\section*{Comments in the margin of Guggenheim's quasi-chemical solution}

\paragraph{At the statement of the model.}
$N_1$ molecules of species 1 and $N_2$ of species 2 fill the $N=N_1+N_2$ sites of a lattice. The premises are these.

(a) Each site has $z>2$ nearest neighbours and a volume $v_0$, whichever species holds it.

(b) The interaction energy is a sum over nearest-neighbour pairs, with pair energies $\varepsilon_{11}$, $\varepsilon_{22}$ and $\varepsilon_{12}$ that do not depend on temperature.

(c) The kinetic and internal partition function of a molecule is the same in the mixture as in its pure liquid.

(d) Apart from a factor fixed by $N_1$ and $N_2$, arrangements are counted as if the pairs were independent of one another.

Mole fractions are $x_i=N_i/N$, $k$ is Boltzmann's constant, and activity coefficients $\gamma_i$ refer to the pure liquids at the same temperature and pressure. The interchange energy and two abbreviations are
\begin{equation}
w=z\left[\varepsilon_{12}-\tfrac12(\varepsilon_{11}+\varepsilon_{22})\right],\qquad
\eta=e^{w/zkT},\qquad
\beta=\sqrt{1+4x_1x_2(\eta^2-1)} .
\label{defs}
\end{equation}
The results to be derived are
\begin{equation}
\gamma_1=\left[\frac{\beta-1+2x_1}{x_1(\beta+1)}\right]^{z/2},\qquad
\frac{w}{kT_c}=z\ln\frac{z}{z-2}\quad(w>0),
\label{results}
\end{equation}
and, per molecule and to second order in $w/kT$,
\begin{equation}
g^E=w x_1x_2\left(1-\frac{w x_1x_2}{zkT}\right),\qquad
s^E=-\frac{w^2x_1^2x_2^2}{zkT^2}.
\label{second}
\end{equation}

\paragraph{At ``the energy of mixing is $wX$''.}
Let $zX$ be the number of unlike pairs. The molecules of species 1 have $zN_1$ bond ends. Each 1--2 pair uses one of them and each 1--1 pair uses two, so there are $z(N_1-X)/2$ pairs of type 1--1. Likewise there are $z(N_2-X)/2$ pairs of type 2--2. The energy is therefore
\begin{equation}
E=\tfrac z2(N_1-X)\varepsilon_{11}+\tfrac z2(N_2-X)\varepsilon_{22}+zX\varepsilon_{12}
=\tfrac z2N_1\varepsilon_{11}+\tfrac z2N_2\varepsilon_{22}+wX .
\end{equation}
The first two terms on the right belong to the pure liquids. One unlike pair thus carries the energy $w/z$, and turning one 1--1 pair and one 2--2 pair into two 1--2 pairs costs $2w/z$. This is the origin of the 2 in $\eta^2=e^{2w/zkT}$.

\paragraph{At the count of arrangements.}
Give every bond of the lattice a direction. An unlike bond then reads either 1--2 or 2--1, and these are two distinct classes. For a given $X$ the count is largest when each class holds $zX/2$ bonds, and this largest term fixes the logarithm to leading order in $N$. Premise (d) gives
\begin{equation}
W(X)\propto\frac{1}{\left[\frac z2(N_1-X)\right]!\,\left[\frac z2(N_2-X)\right]!\,\left[\left(\frac z2X\right)!\right]^2}.
\label{W}
\end{equation}
The square matters. With a single factor $(zX)!$ in its place, the maximum would lie at $4X^2=(N_1-X)(N_2-X)$. For $N_1=N_2$ this means $X=N/6$, whereas random placing gives each of the $zN_1$ neighbours of species 1 the probability $x_2$ of being a 2, hence $X=N_1N_2/N=N/4$.

By Stirling's formula, and because the four class sizes add up to the constant $zN/2$,
\begin{equation}
\ln W(X)=\text{const}-\tfrac z2\Phi(X),\quad
\Phi=(N_1-X)\ln(N_1-X)+(N_2-X)\ln(N_2-X)+2X\ln X .
\label{Phi}
\end{equation}
The derivatives at fixed $N_1$ and $N_2$ are
\begin{equation}
\Phi'(X)=\ln\frac{X^2}{(N_1-X)(N_2-X)},\qquad
\Phi''(X)=\frac1{N_1-X}+\frac1{N_2-X}+\frac2X>0 .
\label{dPhi}
\end{equation}
So $\Phi$ has one minimum, where $X^2=(N_1-X)(N_2-X)$. This is $X^*=N_1N_2/N$, the random value.

\paragraph{At the normalising factor.}
The factor left open in (d) is fixed by the requirement that the arrangements, summed over all $X$, number $N!/(N_1!N_2!)$. The number of terms in the sum grows no faster than $N$, so its logarithm equals that of the largest term up to order $\ln N$. The largest term sits at $X^*$, and the number of arrangements with given $X$ becomes
\begin{equation}
\ln\Omega(X)=-N_1\ln x_1-N_2\ln x_2-\tfrac z2\left[\Phi(X)-\Phi^*\right].
\label{Omega}
\end{equation}
To evaluate $\Phi^*=\Phi(X^*)$, insert $N_1-X^*=N_1^2/N$ and $N_2-X^*=N_2^2/N$:
\begin{equation}
\Phi^*=2N_1\ln N_1+2N_2\ln N_2-N\ln N .
\label{Phistar}
\end{equation}
This term depends on composition, and without it the chemical potentials below would be wrong.

\paragraph{At the quasi-chemical equation.}
By (c) the molecular partition functions cancel between mixture and pure liquids. By (a) the volume is $Nv_0$ before and after mixing, so the Gibbs and Helmholtz energies of mixing coincide. Keeping the largest term of the partition function gives
\begin{equation}
\frac{\Delta G}{kT}=\min_X\left\{\frac{wX}{kT}+N_1\ln x_1+N_2\ln x_2+\tfrac z2\left[\Phi(X)-\Phi^*\right]\right\}.
\label{DG}
\end{equation}
The derivative $\Phi'$ rises from $-\infty$ at $X\to0$ to $+\infty$ where $X$ reaches the smaller of $N_1$ and $N_2$. Hence there is one stationary point and it is the minimum. There $\Phi'=-2w/zkT$, that is
\begin{equation}
\eta^2X^2=(N_1-X)(N_2-X).
\label{qc}
\end{equation}

\paragraph{At the choice of root.}
Written out, \eqref{qc} is $(\eta^2-1)X^2+NX-N_1N_2=0$. For $\eta\neq1$ its roots are
\begin{equation}
\frac XN=\frac{-1\pm\beta}{2(\eta^2-1)} .
\end{equation}
Here $\beta$ is real and positive, because $4x_1x_2\le1$ gives $\beta^2=(1-4x_1x_2)+4x_1x_2\eta^2>0$. The lower sign is excluded. For $\eta>1$ it makes $X$ negative. For $\eta<1$ it makes $X/N$ larger than $1/2$, which exceeds the smaller mole fraction. In the upper root use $\beta^2-1=4x_1x_2(\eta^2-1)$:
\begin{equation}
\xi\equiv\frac XN=\frac{2x_1x_2}{\beta+1}.
\label{xi}
\end{equation}
This form also holds at $\eta=1$, where it returns $\xi=x_1x_2$.

\paragraph{At ``differentiation gives $\gamma_1$''.}
The equilibrium $X$ depends on $N_1$, yet this dependence drops out of the first derivative, because the braces in \eqref{DG} are stationary in $X$. It is enough to differentiate at fixed $X$. The parts needed are
\begin{equation}
\frac{\partial\Phi}{\partial N_1}=\ln(N_1-X)+1,\qquad
\frac{\partial\Phi^*}{\partial N_1}=2\ln N_1-\ln N+1,
\end{equation}
and $\ln x_1$ from the ideal terms. With $\mu_1^\circ$ for the pure liquid,
\begin{equation}
\frac{\mu_1-\mu_1^\circ}{kT}=\ln x_1+\frac z2\ln\frac{(N_1-X)N}{N_1^2}
=\ln x_1+\frac z2\ln\frac{1-\xi/x_1}{x_1}.
\label{mu}
\end{equation}
The last term is $\ln\gamma_1$. From \eqref{xi} and $x_2=1-x_1$,
\begin{equation}
1-\frac{\xi}{x_1}=\frac{\beta+1-2x_2}{\beta+1}=\frac{\beta-1+2x_1}{\beta+1},
\end{equation}
which is the first result in \eqref{results}. Exchange of labels gives $\gamma_2$, with the same $\beta$.

\paragraph{At the two ends of the composition range.}
For $x_1\to1$, $\beta\to1$ and $\gamma_1\to1$, as the reference state demands. For $x_1\to0$, $\beta-1\to2x_1(\eta^2-1)$. The bracket in \eqref{results} then tends to $\eta^2$, and
\begin{equation}
\gamma_1^\infty=\eta^z=e^{w/kT}.
\end{equation}
The coordination number has cancelled. A lone molecule of species 1 has $z$ unlike neighbours, each costing $w/z$.

\paragraph{At the stability condition.}
Let $\delta=x_1-x_2$, so that $\beta-1+2x_1=\beta+\delta$ and $\beta-1+2x_2=\beta-\delta$. With $a_i=x_i\gamma_i$ and $\Delta g=\Delta G/N$, the Gibbs--Duhem relation gives
\begin{equation}
\frac{1}{kT}\frac{d\Delta g}{dx_1}=\ln\frac{a_1}{a_2}
=(2-z)\,\mathrm{artanh}\,\delta+z\,\mathrm{artanh}\frac{\delta}{\beta},
\label{slope}
\end{equation}
where $\ln(x_1/x_2)=2\,\mathrm{artanh}\,\delta$ was used. To differentiate again, note that $d\delta=2\,dx_1$ and $\beta^2=1+(1-\delta^2)(\eta^2-1)$. Two combinations simplify:
\begin{equation}
\beta-\delta\frac{d\beta}{d\delta}=\frac{\beta^2+\delta^2(\eta^2-1)}{\beta}=\frac{\eta^2}{\beta},
\qquad \beta^2-\delta^2=\eta^2(1-\delta^2).
\end{equation}
Their quotient is the derivative of $\mathrm{artanh}(\delta/\beta)$, in which $\eta^2$ cancels. Since $1-\delta^2=4x_1x_2$,
\begin{equation}
\frac{1}{kT}\frac{d^2\Delta g}{dx_1^2}=\frac{1}{x_1x_2}\left[1+\frac z2\left(\frac1\beta-1\right)\right].
\label{curv}
\end{equation}
The curvature is positive where $\beta<z/(z-2)$. For $w\le0$, $\beta\le1$ and no composition is unstable. For $w>0$, $\beta$ is largest at $x_1=1/2$, where $\beta=\eta$. Instability therefore sets in, on cooling, when $\eta=z/(z-2)$. The logarithm of this equality is the second result in \eqref{results}. For $z\to\infty$ it gives $w/kT_c\to2$.

\paragraph{At ``the coexistence curve follows''.}
For $w>0$ and $T<T_c$, $\Delta g$ is symmetric about $x_1=1/2$, so two mirror compositions with zero slope share a horizontal tangent. Set $\delta=\tanh y$ with $y>0$, and $q=1-2/z$. The vanishing of \eqref{slope} becomes $\beta=\tanh y/\tanh(qy)$. Equating the square of this to $\beta^2=\tanh^2y+\eta^2/\cosh^2y$ gives
\begin{equation}
\eta=\frac{\sinh y}{\sinh(qy)},\qquad
x_1=\frac{1}{1+e^{-2y}}\ \text{ and }\ \frac{1}{1+e^{2y}}.
\label{binodal}
\end{equation}
There is one solution. The logarithmic derivative of the right-hand side is $\coth y-q\coth(qy)$. It is positive because $t\coth t$ increases with $t>0$, its derivative being $(\sinh2t-2t)/(2\sinh^2t)$. The right-hand side thus rises from $1/q=z/(z-2)$ at $y\to0$ without bound, and every $\eta>z/(z-2)$ is met once. The two compositions merge at $T_c$.

They are minima of $\Delta g$: the slope \eqref{slope} tends to $-\infty$ at $x_1\to0$, and in $0<x_1<1/2$ it vanishes once, while the midpoint is a maximum by \eqref{curv}. The horizontal tangent lies nowhere above the curve, so it gives the stable pair of phases.

\paragraph{At ``expanding to second order''.}
Let $v=w/kT$. At fixed composition the braces in \eqref{DG} contain $v$ explicitly in $vX$ alone, and they are stationary in $X$. Hence
\begin{equation}
\frac{\partial}{\partial v}\left(\frac{g^E}{kT}\right)=\xi,\qquad \frac{g^E}{kT}=0\ \text{ at } v=0 .
\label{GH}
\end{equation}
This is the Gibbs--Helmholtz relation with $u^E=w\xi$. One order of $\xi$ suffices for two orders of $g^E$. From $\eta^2-1=2v/z+O(v^2)$ follow
\begin{equation}
\beta=1+\frac{4x_1x_2v}{z}+O(v^2),\qquad
\xi=x_1x_2\left(1-\frac{2x_1x_2v}{z}\right)+O(v^2).
\end{equation}
Integration over $v$ gives
\begin{equation}
\frac{g^E}{kT}=x_1x_2v-\frac{x_1^2x_2^2v^2}{z}+O(v^3),
\end{equation}
the first half of \eqref{second}. The integration halves the correction: the energy is $u^E=wx_1x_2(1-2wx_1x_2/zkT)$, with a 2 that $g^E$ lacks. The difference is the entropy,
\begin{equation}
s^E=\frac{u^E-g^E}{T}=-\frac{w^2x_1^2x_2^2}{zkT^2},
\end{equation}
in agreement with $-\partial g^E/\partial T$ at fixed $w$.

\paragraph{At the sign of $s^E$.}
The sign does not depend on the expansion or on the sign of $w$. By \eqref{Omega}, $s^E=-(zk/2N)[\Phi(X)-\Phi^*]$, and $\Phi^*$ is the minimum of $\Phi$. Any departure from random pairing, towards like or unlike neighbours, lowers the entropy.

\paragraph{At the example: a model of a liquid Ga--Pb gap.}
Take gallium as species 1, lead as species 2, and $z=$ 10. Premises (a)--(d) are assumed for this liquid, with atoms as the molecules, and so is a critical temperature of 900 K. The numbers below are those of the model. The second result in \eqref{results} gives $w/kT_c=$ 2.231, hence $w=$ 173.1 meV per atom.

At 750 K, $\eta=$ 1.307, which exceeds $z/(z-2)=$ 1.25, so a gap exists. Equation \eqref{binodal} is solved by $y=$ 0.8802. The coexisting liquids have gallium fractions
\begin{equation}
x_{\mathrm{Ga}}=\text{0.147}\quad\text{and}\quad x_{\mathrm{Ga}}=\text{0.853} .
\end{equation}
Both have $\beta=$ 1.164, below $z/(z-2)$, and are stable by \eqref{curv}. The activity coefficient of gallium is 6.203 in the lead-rich liquid and 1.067 in the gallium-rich one. Multiplied by the mole fractions, both give the activity 0.9103, as equilibrium requires.

The temperature is plotted against the gallium fraction for the coexisting liquids of \eqref{binodal} and for the stability limit $\beta=z/(z-2)$, with $z=$ 10 and $T_c=$ 900 K held fixed. The two curves touch at $x_{\mathrm{Ga}}=1/2$ and $T_c$, and the horizontal line at 750 K meets the outer one at the two compositions just found. Between the curves $\Delta g$ has positive curvature, yet separation into two liquids lowers it further.

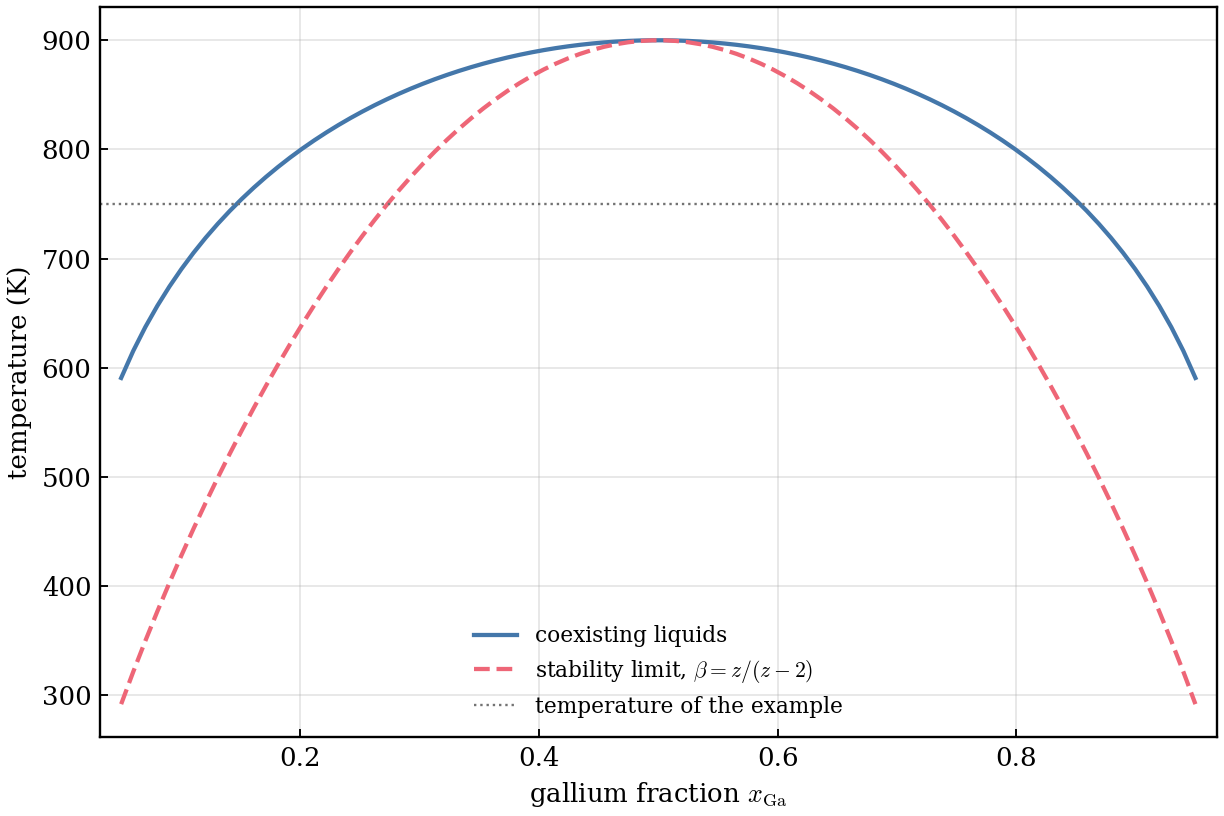

In either liquid the full expression $g^E=kT(x_1\ln\gamma_1+x_2\ln\gamma_2)$ is 20.88 meV per atom, and the second-order formula gives 20.94 meV. For the excess entropy the full value $(w\xi-g^E)/T$ is −0.0132 $k$ per atom, and the second-order formula gives −0.0112 $k$.